# Equilibrium yield of a divalent chelate from its oxide

## Statement

A solid oxide MO reacts with the vapour of a chelating ligand HL:

$$\mathrm{MO(s)+2\,HL(g)\rightleftharpoons ML_2(g)+H_2O(g)}.$$

The vessel is closed, with fixed gas volume $V$ and uniform temperature $T$. It is charged with pure HL, whose pressure at $T$ before any reaction is $P_0$. The gases are ideal, no other reaction takes place, and nothing condenses or adsorbs. The oxide has unit activity, and some of it remains at equilibrium. All gases have the same standard pressure $P^\circ$, which cancels from the equilibrium constant:

$$K=\frac{p_{\mathrm{ML_2}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{HL}}^2},\qquad \ln K=\frac{\Delta S}{R}-\frac{\Delta H}{RT}.$$

The standard enthalpy $\Delta H$ and entropy $\Delta S$ refer to one mole of MO and are taken as constant over the temperatures used.

**Yield.** The equilibrium pressure $x$ of the complex and the fraction $f$ of ligand consumed are

$$x=P_0\,\frac{\sqrt K}{1+2\sqrt K},\qquad f=\frac{2x}{P_0}=\frac{2\sqrt K}{1+2\sqrt K}.\tag{1}$$

Thus $f$ does not depend on $P_0$. The total pressure stays at $P_0$ and carries no information about $K$.

**Inversion.** A flat film of constant area $A$, with $n$ formula units per volume, is etched to a depth $d$ that determines $K$:

$$f=\frac dD,\qquad D=\frac{P_0V}{2nAk_BT},\qquad y\equiv\ln K=2\ln\frac{f}{2(1-f)}.\tag{2}$$

Here $D$ is the depth that complete consumption of the ligand would remove.

**Errors of one run.** Errors are carried to first order, and temperatures are taken as free of error. A standard deviation $\sigma_d$ in the depth gives a standard deviation $\sigma$ in $y$. If the value used for $D$ is $1+\varepsilon$ times the true one, $y$ shifts by $\delta y$. These are

$$\sigma=\frac{2\sigma_d}{Df(1-f)},\qquad \delta y=-\varepsilon g,\qquad g=\frac{2}{1-f}.\tag{3}$$

At fixed $D$ and $\sigma_d$, $\sigma$ is smallest at $f=1/2$, that is at $K=1/4$, where it equals $8\sigma_d/D$.

**Several runs.** For runs $i$ with independent depth errors, put $u_i=1/T_i$, $w_i=1/\sigma_i^2$ and $W=\sum w_i$. A bar denotes a mean with weights $w_i$, and $Q=\sum w_i(u_i-\bar u)^2$. Weighted least squares gives

$$\Delta H=-\frac RQ\sum_i w_i(u_i-\bar u)\,y_i,\qquad \Delta S=R\bar y+\bar u\,\Delta H.\tag{4}$$

The depth errors produce the standard deviations and correlation coefficient

$$\sigma_H=\frac{R}{\sqrt Q},\qquad \sigma_S=R\sqrt{\frac1W+\frac{\bar u^2}{Q}},\qquad \rho=\frac{\bar u\,\sigma_H}{\sigma_S}.\tag{5}$$

With the weights held fixed, a scale error $\varepsilon$ common to all runs produces the shifts

$$\delta H=\frac{\varepsilon R}{Q}\sum_i w_i(u_i-\bar u)\,g_i,\qquad \delta S=-\varepsilon R\bar g+\bar u\,\delta H.\tag{6}$$

## Problem: NiO and hexafluoroacetylacetone

NiO films of area 100 cm² and thickness 50 nm are brought to equilibrium with hexafluoroacetylacetone (Hhfac) in a volume of 1000 cm³, forming Ni(hfac)₂ and water under the premises above. Each run uses a fresh film and a fresh charge. The readings were made up for this exercise and are rounded as data are.

| Run | $T$ (K) | $P_0$ (Pa) | $d$ (nm) |
|---|---|---|---|
| 1 | 540 | 200 | 8.7 |
| 2 | 570 | 200 | 10.3 |
| 3 | 600 | 100 | 5.8 |
| 4 | 600 | 200 | 11.5 |
| 5 | 600 | 400 | 22.8 |
| 6 | 630 | 200 | 12.4 |

Each depth has an independent standard deviation of 0.1 nm, rounding included. The calibration of $P_0V/(nA)$ has a relative standard deviation $\sigma_\varepsilon$ of 2 %; its error is common to all runs and independent of the depth errors.

The films are taken to have the density of bulk rock-salt NiO, with four formula units in a cubic cell of edge $a$ = 4.171 Å (compiled value, Liu 2019, temperature not stated). This edge is used at every temperature.

Find $\Delta H$ and $\Delta S$ with their errors, and check that the ligand use is independent of the charge.

## Solution

The density is $n=4/a^3$ = 5.51 × 10²² cm⁻³. Every depth is less than the film thickness, so oxide remains. Equations (2) and (3) give:

| Run | $D$ (nm) | $f$ | $y$ | $\sigma$ |
|---|---|---|---|---|
| 1 | 24.33 | 0.358 | -2.558 | 0.036 |
| 2 | 23.05 | 0.447 | -1.813 | 0.035 |
| 3 | 10.95 | 0.530 | -1.148 | 0.073 |
| 4 | 21.90 | 0.525 | -1.185 | 0.037 |
| 5 | 43.80 | 0.521 | -1.222 | 0.018 |
| 6 | 20.86 | 0.595 | -0.621 | 0.040 |

Runs 3 and 5 share a temperature and differ by a factor of four in charge. Their values of $f$ differ by 0.0091, and this difference has the standard deviation $\sigma_d(D_3^{-2}+D_5^{-2})^{1/2}$ = 0.0094. It lies within two standard deviations of zero, consistent with (1).

The weighted sums are $W$ = 6140, $Q$ = 3.25 × 10⁻⁵ K⁻² and $\bar y$ = -1.401, and the central temperature is $T_c=1/\bar u$ = 590.4 K. Equations (4) to (6) give the following results. The last column adds the two independent errors in quadrature.

| Quantity | Estimate | Error from depths | Shift for $\varepsilon=+\sigma_\varepsilon$ | Combined error |
|---|---|---|---|---|
| $\Delta H$ (kJ/mol) | 60.3 | 1.5 | -1.1 | 1.8 |
| $\Delta S$ (J/(mol K)) | 90.4 | 2.5 | -2.5 | 3.5 |
| $\ln K(T_c)$ | -1.401 | 0.013 | -0.081 | 0.082 |

These parameters describe the made-up readings and are not measured properties of NiO and Hhfac. The weighted sum of squared residuals is $\chi^2$ = 2.5, below its expectation of 4 for six runs and two parameters.

The errors that the depths cause in $\Delta H$ and $\Delta S$ have the correlation $\rho$ = 0.9991. Their parts due to the fitted slope cancel in $\ln K(T_c)$, where the calibration error is more than five times the error from the depths.

The logarithm $y=\ln K$ is plotted against inverse temperature for the six runs, together with the weighted fit and the two lines that (6) gives for a common scale error of ±2 %. The runs, including the three charges at 600 K, lie close to the fit, but their scatter does not reveal the scale error, which moves them all in the same direction. That error displaces the line by 0.081 at $T_c$ and tilts it slightly, since the shift grows towards high temperature, where $f$ is larger.

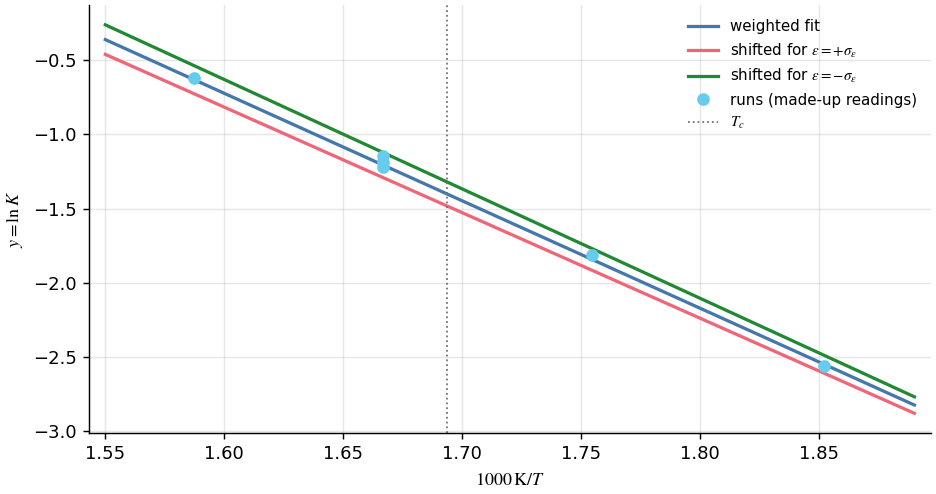

At $T_c$ the fit gives $K$ = 0.25 and $f$ = 0.498 ± 0.010. By (1), a charge of 200 Pa then yields a complex pressure of 50 Pa.

## Proofs

**Yield.** The charge contains $N_0=P_0V/k_BT$ molecules. When a fraction $f$ has reacted, the gas holds $N_0(1-f)$ molecules of HL and $N_0f/2$ of each product. These add up to $N_0$, so the total pressure remains $P_0$. The partial pressures are $P_0(1-f)$ for HL and $P_0f/2$ for each product.

At fixed $T$ and $V$, equilibrium minimises the Helmholtz energy $F$. Gas $j$, with $N_j$ molecules and standard chemical potential $\mu_j^\circ$, contributes $N_j[\mu_j^\circ+k_BT\ln(p_j/P^\circ)-k_BT]$. The standard terms, together with the chemical potential of the solid, change by $-k_BT\ln K$ for each formula unit removed. Hence

$$\phi\equiv\frac{F}{N_0k_BT}=C+\ln\frac{P_0}{P^\circ}+(1-f)\ln(1-f)+f\ln\frac f2-\frac f2\ln K,$$

where $C$ does not depend on $f$. Because two gas molecules replace two, the pressure stands in a term without $f$. Differentiation gives

$$\frac{d\phi}{df}=\ln\frac{f}{2(1-f)}-\frac12\ln K,\qquad \frac{d^2\phi}{df^2}=\frac1{f(1-f)}>0.$$

The first derivative rises from $-\infty$ to $+\infty$ on $0<f<1$, so there is one minimum, at

$$\frac{f}{2(1-f)}=\sqrt K.\tag{7}$$

Solving for $f$ and using $x=P_0f/2$ gives (1).

**Inversion.** Each molecule of complex takes one formula unit from the film, so $nAd=N_0f/2$, which is $d=fD$. The logarithm of (7) completes (2).

**Errors of one run.** From (2),

$$\frac{dy}{df}=\frac{2}{f(1-f)}.$$

A depth error changes $f$ by $\delta d/D$, and a scale error changes it by $-\varepsilon f$. Multiplying each by $dy/df$ gives (3). The product $f(1-f)$ has its maximum of $1/4$ at $f=1/2$, where (7) gives $K=1/4$. Read in reverse, the same derivative converts the combined error of $\ln K(T_c)$ into the quoted error of $f$.

**Several runs.** Write the model as $y=\alpha+\beta(u-\bar u)$, so that $\Delta H=-R\beta$ and $\Delta S=R(\alpha-\beta\bar u)$. Minimise

$$\chi^2=\sum_i w_i\,[y_i-\alpha-\beta(u_i-\bar u)]^2.$$

Since $\sum w_i(u_i-\bar u)=0$, the two normal equations separate:

$$\alpha=\frac1W\sum_i w_iy_i=\bar y,\qquad \beta=\frac1Q\sum_i w_i(u_i-\bar u)\,y_i.$$

This is (4). Both estimates are linear in the independent $y_i$, whose variances are $1/w_i$. Therefore

$$\operatorname{var}\alpha=\frac1W,\qquad \operatorname{var}\beta=\frac1Q,\qquad \operatorname{cov}(\alpha,\beta)=\frac{\sum_i w_i(u_i-\bar u)}{WQ}=0.$$

It follows that $\sigma_H^2=R^2/Q$, that $\sigma_S^2=R^2(1/W+\bar u^2/Q)$, and that the covariance of $\Delta H$ and $\Delta S$ is $\bar u\,\sigma_H^2$. These are (5). At $T_c$ the model reduces to $\ln K=\alpha$, whose error from the depths is $W^{-1/2}$.

Inserting $\delta y_i=-\varepsilon g_i$ into the linear formulas (4) gives (6) and shifts $\ln K(T_c)$ by $-\varepsilon\bar g$. Because $g$ varies with $f$, and hence with temperature, a common scale error tilts the line as well as displacing it.

With each run's $w_i$ and $g_i$ held fixed, repeating the whole set of runs $m$ times with the same calibration and independent depth errors multiplies $W$, $Q$ and the sum in (6) by $m$ and leaves $\bar u$ and $\bar g$ as they are. The errors (5) then fall by $\sqrt m$, while the shifts (6) stay unchanged.